# Margin comments on the balance laws for Bloch electrons

**Conventions.** Electrons carry charge $-e$ with $e>0$. One band $\varepsilon(\mathbf k)$ is the same at all positions and times, and $\mathbf v=\hbar^{-1}\nabla_k\varepsilon$. The occupation $f(\mathbf r,\mathbf k,t)$ obeys

$$\partial_t f+\mathbf v\cdot\nabla_r f+\dot{\mathbf k}\cdot\nabla_k f=I,\qquad \hbar\dot{\mathbf k}=-e(\mathbf E+\mathbf v\times\mathbf B),$$

where Berry curvature is taken to be zero and $I$ is the collision term. The sign $\int_k$ stands for $2\int d^3k/(2\pi)^3$ over one primitive cell of the reciprocal lattice; the 2 counts spin. The densities and currents are

$$n=\int_k f,\quad \mathbf j_N=\int_k\mathbf v f,\quad \mathbf j=-e\,\mathbf j_N,\quad u=\int_k\varepsilon f,\quad \mathbf j_E=\int_k\varepsilon\mathbf v f,$$

$$P_i=\int_k\hbar k_i f,\qquad \Pi_{ij}=\int_k\hbar k_i v_j f .$$

Repeated indices are summed. Collisions conserve the number of electrons in the band, so $\int_k I=0$.

## 1. Beside the number balance: where does the force go?

**Problem.** Show that the force term disappears from the integrated equation, even though $\dot{\mathbf k}$ depends on $\mathbf k$ through the magnetic force.

**Solution.** Move $\dot{\mathbf k}$ inside the derivative. This is allowed if $\nabla_k\cdot\dot{\mathbf k}=0$. The fields do not depend on $\mathbf k$, so

$$\nabla_k\cdot(\mathbf v\times\mathbf B)=\mathbf B\cdot(\nabla_k\times\mathbf v)=0,$$

because $\mathbf v$ is a gradient. The force term is therefore the divergence $\nabla_k\cdot(\dot{\mathbf k}f)$, and its integral is a flux through the faces of the cell. Both $\dot{\mathbf k}$ and $f$ are periodic in the reciprocal lattice, while the outward normals of opposite faces are opposite. The fluxes cancel in pairs.

Since $\mathbf v$ does not depend on $\mathbf r$, the streaming term is $\nabla_r\cdot(\mathbf v f)$. What remains is

$$\partial_t n+\nabla\cdot\mathbf j_N=0 .$$

## 2. Beside the energy balance: why does $\mathbf B$ drop out?

**Problem.** Multiply the Boltzmann equation by $\varepsilon$ and find the source term. What happens if the zero of energy is moved?

**Solution.** The weight $\varepsilon$ is periodic, so the surface term cancels as before. Integration by parts gives

$$\int_k\varepsilon\,\dot{\mathbf k}\cdot\nabla_k f=-\int_k f\,\dot{\mathbf k}\cdot\nabla_k\varepsilon=-\int_k f\,\hbar\dot{\mathbf k}\cdot\mathbf v .$$

Here $\mathbf v\cdot(\mathbf v\times\mathbf B)=0$, which removes the magnetic field. The electric part is $+e\mathbf E\cdot\mathbf j_N=-\mathbf j\cdot\mathbf E$. Taken to the right-hand side it changes sign:

$$\partial_t u+\nabla\cdot\mathbf j_E=\mathbf j\cdot\mathbf E+\int_k\varepsilon I .$$

The replacement $\varepsilon\to\varepsilon+c$ adds $c$ times the number balance, which is zero on both sides. The law does not depend on the zero of energy, although $u$ and $\mathbf j_E$ do.

## 3. Beside the word "momentum": $\hbar\mathbf k$ is not periodic

**Problem.** Take a chain with lattice constant $a$, zone $-\pi/a<k<\pi/a$ and measure $\int dk/\pi$, in a uniform state without collisions. Find $dP/dt$ in a field $E$ for any periodic $f$. Apply the result to a full band.

**Solution.** The force $\hbar\dot k=-eE$ is constant. Let $f_b$ be the occupation at the zone boundary, the same at both ends. Then

$$\frac{dP}{dt}=eE\int\frac{dk}{\pi}\,k\,\partial_k f=eE\left(\frac{2f_b}{a}-n\right).$$

The weight $k$ jumps by $2\pi/a$ between the two ends, and this jump leaves the term with $f_b$. Three cases follow.

- With $f_b=0$ the force density is $-enE$, as for free charges.
- A full band has $f_b=1$ and $n=2/a$, so $dP/dt=0$.
- With $f_b=1$ and a density $n_h=2/a-n$ of empty states, the force density is $+en_hE$.

The term $-enE$ thus needs a premise that the number and energy balances do not need.

## 4. Beside the momentum balance: what "closed pocket" buys

**Problem.** Let the occupied states lie in a pocket enclosed by a surface on which $f=0$. Derive the balance of $P_i$ in three dimensions, including the magnetic force.

**Solution.** Restrict $\int_k$ to the pocket, with $\mathbf k$ continuous inside it. The surface term now vanishes because $f$ does, whatever the weight. With the weight $\hbar k_i$,

$$\int_k\hbar k_i\,\dot{\mathbf k}\cdot\nabla_k f=-\int_k\hbar\dot k_i f=enE_i+e(\mathbf j_N\times\mathbf B)_i=enE_i-(\mathbf j\times\mathbf B)_i .$$

The streaming term gives $\partial_j\Pi_{ij}$, and therefore

$$\partial_t P_i+\partial_j\Pi_{ij}=-enE_i+(\mathbf j\times\mathbf B)_i+\int_k\hbar k_i I .$$

No effective mass has entered. The flux $\Pi_{ij}$ contains $\hbar k_i$ once and $v_j$ once, so it need not be symmetric when $f$ is arbitrary.

## 5. Beside the stress: why is it isotropic in an anisotropic band?

**Problem.** Evaluate $\Pi_{ij}$ for the Fermi function $f_0$ with chemical potential $\mu$ and temperature $T$. Check the sign of the result with a static potential $\phi$.

**Solution.** Define

$$w=k_BT\ln\!\left[1+e^{(\mu-\varepsilon)/k_BT}\right]=-k_BT\ln(1-f_0).$$

Its gradient is $\partial w/\partial k_j=-\hbar v_jf_0$, and $w$ vanishes wherever $f_0$ does. Hence, for a closed pocket,

$$\Pi_{ij}=-\int_k k_i\frac{\partial w}{\partial k_j}=\delta_{ij}\int_k w=p\,\delta_{ij},\qquad p=-\frac{\Omega}{V},$$

because $\Omega=-V\int_k w$ is the grand potential of independent fermions. The shape of $\varepsilon(\mathbf k)$ was not used. The derivative $-(\partial\Omega/\partial V)_{T,\mu}$ equals this $p$ if $\varepsilon(\mathbf k)$ is held fixed while $V$ changes.

Closure does matter. On the chain of comment 3 the same integration by parts gives

$$\Pi=p-\frac{2}{a}\,w(\pi/a),$$

so an occupied zone boundary separates $\Pi$ from $-\Omega/V$.

The integration by parts on the chain is illustrated by plotting $\Pi$ and $p$ against $\mu$ for an assumed band $\varepsilon=-\varepsilon_0\cos ka$ with $\varepsilon_0>0$, at fixed $k_BT/\varepsilon_0=$ 0.1. The two curves coincide while $\mu$ lies well below the band top and separate as the states at the zone boundary fill. Above the band top $\Pi$ levels off, while $p$ keeps rising with $\mu$.

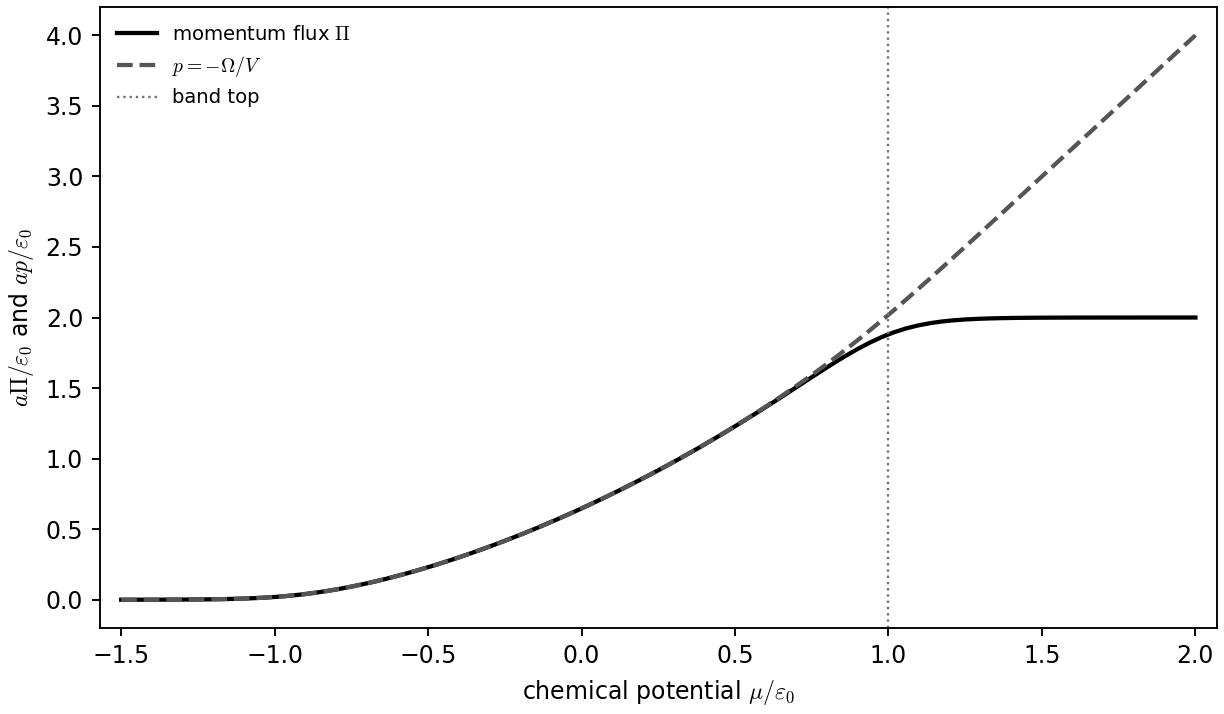

For the check, set $\mathbf E=-\nabla\phi$ and $\mathbf B=0$, and let $T$ be uniform. With the scatterers at rest and in equilibrium at the same $T$, the Fermi function makes $I$ vanish by detailed balance. From $\partial w/\partial\mu=f_0$ follows $\nabla p=n\nabla\mu$. The static momentum balance then reads $n\nabla\mu=en\nabla\phi$, so $\mu-e\phi$ is constant: the condition of electrochemical equilibrium.

## 6. Beside the collision terms: resistance without heat transfer

**Problem.** Elastic scattering by fixed impurities has

$$I(\mathbf k)=\int_{k'}W(\mathbf k,\mathbf k')\,[f(\mathbf k')-f(\mathbf k)],$$

with symmetric $W$ that vanishes unless $\varepsilon(\mathbf k')=\varepsilon(\mathbf k)$. Which balances does it enter?

**Solution.** Multiply by a weight $\varphi(\mathbf k)$, exchange the names $\mathbf k$ and $\mathbf k'$, and take half the sum of both forms:

$$\int_k\varphi I=-\frac12\int_k\int_{k'}W\,(\varphi'-\varphi)(f'-f).$$

For $\varphi=1$ this is zero. For $\varphi=\varepsilon$ it is zero too, since $W$ joins states of equal energy. For $\varphi=\hbar k_i$ the bracket $\varphi'-\varphi$ can differ from zero, and momentum can be lost.

In a uniform conductor with elastic scattering alone, the energy balance becomes $\partial_t u=\mathbf j\cdot\mathbf E$: the Joule input stays in the electrons. Passing it to the lattice takes inelastic collisions.

## 7. Beside "Joule heating": a monovalent metal line

**Problem.** A uniform interconnect of a model monovalent metal at 300 K carries $j=$ 10⁶ A/cm². Use the balances to find the momentum and energy exchanged, and the initial heating rate while no heat leaves the line.

**Model.** The resistivity is assumed to be $\rho=$ 3 × 10⁻⁸ Ω m. The crystal is fcc with an assumed atomic density $n_a=$ 6 × 10²² cm⁻³. One carrier per atom is assumed, in a parabolic pocket with the free-electron mass $m$, so $n=n_a$. The Debye temperature is assumed to be $\theta=$ 200 K. Set $\mathbf B=0$. Electrons and phonons share one temperature $T$, and the volume is fixed.

**Solution.** *Closure first.* The Fermi wavevector is $k_F=(3\pi^2n)^{1/3}=$ 12.1 nm⁻¹. With four atoms per cube of edge $a_c=(4/n_a)^{1/3}$, the nearest zone faces lie at $\sqrt3\,\pi/a_c=$ 13.4 nm⁻¹, outside the Fermi sphere. With $\mu$ set to the Fermi energy $E_F=\hbar^2k_F^2/2m=$ 5.59 eV, the equilibrium occupation on the zone surface is at most 4.2 × 10⁻²². It is set to zero, and comment 4 applies.

*Momentum.* The field is $E=\rho j=$ 300 V/m. In the uniform steady current, derivatives in time and space vanish from the momentum balance, so

$$\int_k\hbar k_x I=enE,$$

which is 2.88 × 10¹² N/m³. The parabolic pocket holds $P_x=-mj/e$. Dividing its magnitude by the force density gives the momentum relaxation time

$$\tau=\frac{m}{\rho ne^2},$$

equal to 19.7 fs.

*Energy.* The source is $jE=\rho j^2=$ 3.00 × 10⁶ W/cm³. It is also the force density $enE$ times the drift speed $j/(en)=$ 1.04 m/s.

Write $f$ as $f_0$ plus a part odd in $\mathbf k$. The odd part carries the current and adds nothing to $u$, because $\varepsilon$ is even. Thus $\partial_t u=C_e\,dT/dt$, while the lattice gains $C_L\,dT/dt=-\int_k\varepsilon I$. Adding the two balances removes the collision term:

$$\frac{dT}{dt}=\frac{\rho j^2}{C_e+C_L}.$$

The leading Sommerfeld term for $k_BT\ll E_F$ and the Debye model supply

$$C_e=\frac{\pi^2}{2}\,n k_B\frac{k_BT}{E_F},\qquad C_L=9n_ak_B\left(\frac{T}{\theta}\right)^3\int_0^{\theta/T}\frac{x^4\,dx}{4\sinh^2(x/2)} .$$

| Quantity of the model line | Value |
|---|---|
| $C_e$ | 1.89 × 10⁴ J/(m³ K) |
| $C_L$ | 2.43 × 10⁶ J/(m³ K) |
| share of Joule input kept by electrons, $C_e/(C_e+C_L)$ | 0.0077 |
| power passed to the lattice, $-\int_k\varepsilon I$ | 2.98 × 10⁶ W/cm³ |
| initial heating rate $dT/dt$ | 1.22 × 10⁶ K/s |

The field thus delivers $\mathbf j\cdot\mathbf E$ to the electrons, and the collision term $\int_k\varepsilon I$ determines how much of it becomes lattice heat.